# Energy and threshold current of a superconducting nanobridge

A superconducting bridge has width $w$ and thickness $d$, and carries a bias current $I_b$. Its undisturbed critical current is $I_c$, and $i=I_b/I_c$. Light deposits a total energy $E$ at one point and at one instant. The fraction $\varsigma$ of this energy goes into the disturbance of the superconducting state. The bridge clicks as soon as the disturbed cross-section can no longer carry $I_b$ without resistance; fluctuations are left out. The threshold $i_{\rm th}(E)$ is the smallest $i$ that gives a click.

Two models of the disturbance are worked out: a normal core that blocks the current, and a cloud of diffusing quasiparticles that thins out the condensate.

## Problem 1: The normal core

The deposited energy turns a disc of diameter $D_h<w$ normal through the full thickness. This costs an energy $u$ per volume. The current avoids the disc and spreads uniformly over the remaining width, and the critical current density is unchanged. Find $i_{\rm th}(E)$.

**Solution.** The energy balance of the disc is

$$\varsigma E=\frac{\pi D_h^2}{4}\,d\,u ,\qquad\text{so}\qquad D_h=C\sqrt E,\quad C=\sqrt{\frac{4\varsigma}{\pi d u}} .$$

On the line across the bridge through the centre of the disc, the superconducting width is $w-D_h$. The current density there is $I_b/[(w-D_h)d]$. It reaches the critical value $I_c/(wd)$ when

$$\boxed{\,i_{\rm th}=1-\frac{C}{w}\sqrt E\,}$$

## Problem 2: Quasiparticles in a slab

Now the energy creates quasiparticles at $x=0$, where $x$ runs along the bridge. They diffuse with diffusivity $D$, are reflected at the edges, and multiply: new ones appear where their parents are. Their total number grows as $M(t)=M_f\,t/\tau$ until the thermalization time $\tau$, and does not grow afterwards. Find the largest number $N_\xi$ present in a slab $|x|<\xi/2$ that spans the whole cross-section, where $\xi$ is the coherence length.

**Solution.** Let $n(x,t)$ be the number per length, integrated over the cross-section. Since no flux leaves through the edges, the transverse derivatives integrate to zero. For $0<t<\tau$ this leaves

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+\frac{n}{t},\qquad n=\frac{M(t)}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt}.$$

The growth rate $1/t$ is $M'/M$. Integration over the slab gives

$$N(t)=M(t)\,\operatorname{erf}(s),\qquad s=\frac{\xi}{4\sqrt{Dt}} .$$

During the growth,

$$\frac{dN}{dt}=\frac{M_f}{\tau}\left[\operatorname{erf}(s)-\frac{s\,e^{-s^2}}{\sqrt\pi}\right].$$

The integrand of $\operatorname{erf}(s)=\frac{2}{\sqrt\pi}\int_0^s e^{-y^2}dy$ is at least $e^{-s^2}$, so $\operatorname{erf}(s)\ge 2s\,e^{-s^2}/\sqrt\pi$ and the bracket is positive. After $\tau$, $M$ does not grow and the error function falls. The maximum therefore lies at $t=\tau$. For $\xi\ll4\sqrt{D\tau}$ the error function is replaced by its linear term:

$$N_\xi=M_f\,\frac{\xi}{2\sqrt{\pi D\tau}} .$$

## Problem 3: The diffusion hotspot

Let $N_0$ be the density of states at the Fermi level per volume and energy, counted for both spins, and $\Delta$ the energy gap. The model assigns $N_0\Delta$ condensate electrons to each unit of volume. Each quasiparticle costs the energy $\Delta$ and removes one electron from the condensate. In the slab the condensate moves with one velocity, and superconductivity breaks down at a fixed critical velocity $v_c$. Find $i_{\rm th}(E)$.

**Solution.** The undisturbed slab holds $N_0\Delta\,wd\,\xi$ condensate electrons, and $I_c=eN_0\Delta\,v_c\,wd$. With $N_\xi$ electrons removed, continuity of the current demands the velocity

$$v=\frac{i\,v_c}{1-N_\xi/(N_0\Delta\,wd\,\xi)} .$$

Setting $v=v_c$ gives $1-i_{\rm th}=N_\xi/(N_0\Delta\,wd\,\xi)$. The final number of quasiparticles is $M_f=\varsigma E/\Delta$. With the result of Problem 2, $\xi$ cancels:

$$\boxed{\,\varsigma E=2N_0\Delta^2\,wd\,\sqrt{\pi D\tau}\,\,(1-i_{\rm th})\,}$$

The threshold current falls linearly with energy. If the condensate is counted as $\kappa N_0\Delta$ electrons per volume instead, the right-hand side is multiplied by $\kappa$ and the linear form stays.

## Problem 4: Cutoff wavelengths

One photon of wavelength $\lambda$ deposits $E=hc/\lambda$. At fixed $i<1$, find the longest wavelength that gives a click in each model, and its dependence on $w$ when all other parameters are kept.

**Solution.** Solving each boxed law for the smallest sufficient energy gives

$$\lambda_{\rm core}=\frac{hc\,C^2}{w^2(1-i)^2},\qquad
\lambda_{\rm diff}=\frac{hc\,\varsigma}{2N_0\Delta^2\,wd\sqrt{\pi D\tau}\,(1-i)} .$$

Hence $\lambda_{\rm core}\propto1/w^2$ and $\lambda_{\rm diff}\propto1/w$. Halving the width multiplies the cutoff by 4 in the core model and by 2 in the diffusion model.

## Problem 5: Multiphoton tomography

Coherent pulses fall on the bridge, and the number of absorbed photons per pulse follows a Poisson distribution with mean $\mu$. Let $p_n$ be the probability of a click when $n$ photons are absorbed.

(a) Recover $p_n$ from the click probability $P(\mu)$.
(b) Find $P(\mu)$ when $p_n=0$ for $n<m$ and $p_n=1$ for $n\ge m$.

**Solution.** (a) Averaging the probability of no click over the Poisson distribution gives

$$e^{\mu}\,[1-P(\mu)]=\sum_{n=0}^{\infty}(1-p_n)\frac{\mu^n}{n!} .$$

Since $0\le1-p_n\le1$, the series converges for every $\mu$ and may be differentiated term by term:

$$p_n=1-\left.\frac{d^n}{d\mu^n}\Big(e^{\mu}[1-P(\mu)]\Big)\right|_{\mu=0}.$$

(b) The terms with $n<m$ remain in the sum, so

$$P(\mu)=1-e^{-\mu}\sum_{n=0}^{m-1}\frac{\mu^n}{n!},\qquad \lim_{\mu\to0}\frac{P(\mu)}{\mu^m}=\frac1{m!} .$$

The power of $\mu$ at weak light reveals the number of photons needed for a click.

## Problem 6: An NbN bridge under tomography

An NbN nanobridge of width 150 nm is lit with pulses of wavelength 1000 nm. It is taken to be so short that $n$ photons absorbed from one pulse act as one deposit $E=nE_1$, with $E_1=hc/\lambda$. The bias at which the reconstructed $p_n$ steps from 0 to 1 is the threshold $i_n$. The made-up readings for this exercise are $i_1=$ 0.94, $i_2=$ 0.88, $i_3=$ 0.81 and $i_4=$ 0.75.

(a) Decide which law describes the readings better.
(b) Find $\varsigma$ in the diffusion model.
(c) Compare the cutoffs at $i=$ 0.9, also for half the width.

**Solution.** (a) The two laws predict

$$1-i_n=b\sqrt n\quad\text{(core)},\qquad 1-i_n=a\,n\quad\text{(diffusion)},$$

with $b=C\sqrt{E_1}/w$ and $a=\varsigma E_1/(2N_0\Delta^2wd\sqrt{\pi D\tau})$. The ratio $(1-i_4)/(1-i_1)$ is 2 for the core and 4 for diffusion, whatever the parameters. The readings give 4.17, which is closer to 4.

All four readings are used in a least-squares fit. Setting the derivative of the sum of squared deviations to zero gives

$$a=\frac{\sum_n n(1-i_n)}{\sum_n n^2},\qquad b=\frac{\sum_n\sqrt n\,(1-i_n)}{\sum_n n},$$

where $n$ runs from 1 to 4. The values are $a=$ 0.0623 and $b=$ 0.106.

| $n$ | $E$ (eV) | reading $i_n$ | diffusion fit | core fit |
|---|---|---|---|---|
| 1 | 1.24 | 0.94 | 0.938 | 0.894 |
| 2 | 2.48 | 0.88 | 0.875 | 0.850 |
| 3 | 3.72 | 0.81 | 0.813 | 0.817 |
| 4 | 4.96 | 0.75 | 0.751 | 0.788 |

The root-mean-square deviation is 0.0030 for diffusion and 0.034 for the core. Each law has one free parameter, and the linear law fits these readings better. The fitted core has a diameter of 15.9 nm for one photon and 31.8 nm for four, which respects the premise $D_h<w$.

The deposited energy $E$ is varied in the plot, with the width fixed at 150 nm and $a$ and $b$ at their fitted values; the points are the four readings. The straight line of the diffusion model passes close to all of them, whereas the core curve runs below the first two and above the last two.

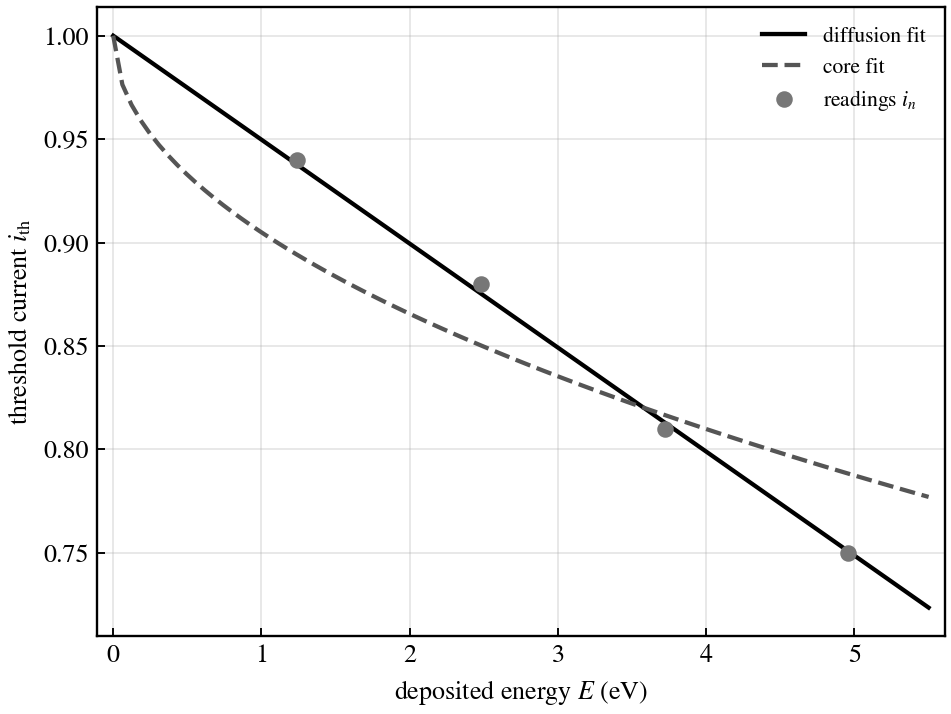

(b) The rock-salt cell of NbN contains four formula units. Its compiled lattice constant is 4.391 Å (John G. Wright 2023, temperature not stated), and the film is assumed to share it. With an assumed density of states of 1 per eV and formula unit, both spins included, $N_0=4g/a_0^3$, where $g$ is this density and $a_0$ the lattice constant. This gives $N_0=$ 47.2 eV⁻¹ nm⁻³.

The other assumed parameters are $d=$ 5 nm, $\Delta=$ 2 meV, $D=$ 0.5 cm²/s, $\tau=$ 5 ps and $\xi=$ 5 nm. They give

$$E_w=2N_0\Delta^2\,wd\sqrt{\pi D\tau}$$

with the value 7.94 eV. Therefore $\varsigma=aE_w/E_1=$ 0.399, a value below 1, as a fraction of the energy must be. It belongs to the model with these parameters. For them, the linear term used in Problem 2 exceeds the error function by 0.21 %.

(c) At $i=$ 0.9 the formulas of Problem 4 give:

| width (nm) | $\lambda_{\rm diff}$ (nm) | $\lambda_{\rm core}$ (nm) |
|---|---|---|
| 150 | 623 | 1120 |
| 75.0 | 1250 | 4480 |

For the original width the two models disagree about a single photon of 1000 nm: its wavelength lies below the core cutoff but above the diffusion cutoff. The core fit predicts a click, and the diffusion fit predicts none. The readings decide for diffusion, because the bias lies below $i_1$.

Two photons deposit as much energy as one photon of half the wavelength, 500 nm. This lies below the diffusion cutoff, so two photons give a click, in agreement with a bias above $i_2$. The bridge is then a detector with $m=2$. At a mean of $\mu=$ 0.1 absorbed photons per pulse, Problem 5 gives the click probability

$$P=1-e^{-\mu}(1+\mu),$$

which equals 0.00468.